# Constant dose and the forgotten slope

A soft sensor predicts line width as $y=\theta_1+\theta_2u$, where $u$ is the scanner's dose deviation from nominal in percent. With $x=(1,u)^{\mathsf T}$ and forgetting factor $0<f<1$, recursive least squares uses

$$M_k=fM_{k-1}+x_kx_k^{\mathsf T},\qquad \hat\theta_k=\hat\theta_{k-1}+M_k^{-1}x_k\,(y_k-x_k^{\mathsf T}\hat\theta_{k-1}).$$

All values belong to an assumed model scanner: $f=$ 0.98, and $M_0=\mathrm{diag}(N,ND^2)$ with $N=1/(1-f)=$ 50 and $D=$ 1. It exposes $k=$ 400 wafers at $u=0$, then one at $u=d=$ 0.1. The estimates before that last wafer are taken as correct, and its reading is off by noise $r=$ 0.5 nm.

**Predict:** how far does the noise move the slope estimate $\hat\theta_2$?

## Wrong attempt

*This attempt is wrong and reaches a wrong answer.*

1. The weights sum to $1+f+f^2+\dots=N$, so the memory is $N$ wafers.
2. This memory protects every coefficient, so the slope information is still $s_k=ND^2$.
3. The slope therefore moves by $rd/(ND^2+d^2)=$ 0.00100 nm per percent. **(Wrong.)**

## The symptom

**Predict:** insert $M=\mathrm{diag}(N,ND^2)$ into the recursion with $x=(1,0)^{\mathsf T}$. Do both entries survive?

The first becomes $fN+1=N$. The second becomes $fND^2$, which is smaller than $ND^2$. One constant-dose wafer already contradicts the claimed slope information.

## The faulty line

Line 2 is faulty. The sum $N$ counts weights. When $M$ is diagonal, as here, the information about a coefficient is its diagonal entry, which each wafer multiplies by $f$ and then raises by the square of that coefficient's input. The intercept's input is 1 on every wafer; the slope's input is 0 throughout the constant-dose run.

## Mended derivation

Let $v$ be a fixed unit vector orthogonal to all new inputs, and let $M_0$ be positive definite. Each step multiplies $v^{\mathsf T}Mv$ by $f$, so

$$v^{\mathsf T}M_kv=f^k\,v^{\mathsf T}M_0v.$$

The Cauchy–Schwarz inequality gives $1\le(v^{\mathsf T}M_kv)(v^{\mathsf T}M_k^{-1}v)$, hence

$$v^{\mathsf T}M_k^{-1}v\ge\frac{f^{-k}}{v^{\mathsf T}M_0v}.$$

The gain matrix $M_k^{-1}$ thus grows without bound along $v$ as $k\to\infty$.

Here $v=(0,1)^{\mathsf T}$, so $M_k=\mathrm{diag}(N,s_k)$ with $s_k=f^kND^2$.

**Predict:** what does the small dose step do now?

The gain vector $K=M_{k+1}^{-1}x_{k+1}$ solves

$$NK_1+dK_2=1,\qquad dK_1+(fs_k+d^2)K_2=d.$$

Eliminate $K_1$ and use $1-1/N=f$:

$$f(s_k+d^2)K_2=fd\quad\Rightarrow\quad K_2=\frac{d}{s_k+d^2}.$$

The slope moves by $rK_2$. For fixed $d\neq0$, $K_2$ tends to $1/d$ as $k\to\infty$, so a small step then strongly amplifies noise. For fixed $k$, the largest gain over $d>0$ occurs at $d=\sqrt{s_k}$:

$$K_{2,\max}=\frac{1}{2\sqrt{s_k}}=\frac{f^{-k/2}}{2D\sqrt N}.$$

This peak also grows without bound with $k$.

## Size of the error

| Quantity | Wrong attempt | Mended |
|---|---:|---:|
| Slope information | 50 | 0.0155 |
| Slope movement, nm per percent | 0.00100 | 1.96 |

The attempt understates the burst by a factor of 1960. If the dose is next set to $u=D$, the false slope movement alone shifts the predicted line width by 1.96 nm.

The wrong attempt and the mended result are compared here as the constant-dose run lengthens, with $f=$ 0.98, $D=$ 1, $d=$ 0.1 and $r=$ 0.5 nm held fixed. They agree at $k=0$, but the wrong slope movement stays constant while the mended one climbs, at first exponentially, and then levels off at $r/d=$ 5 nm per percent.

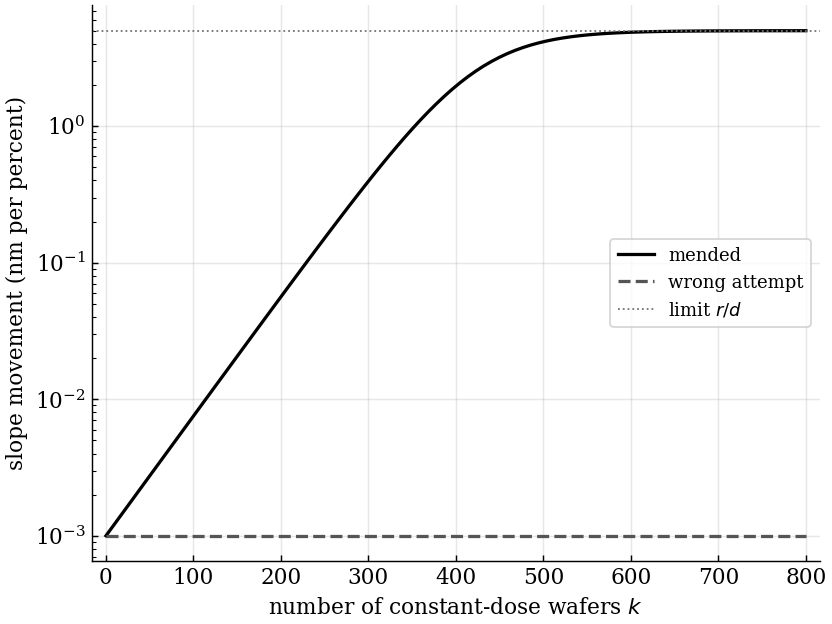

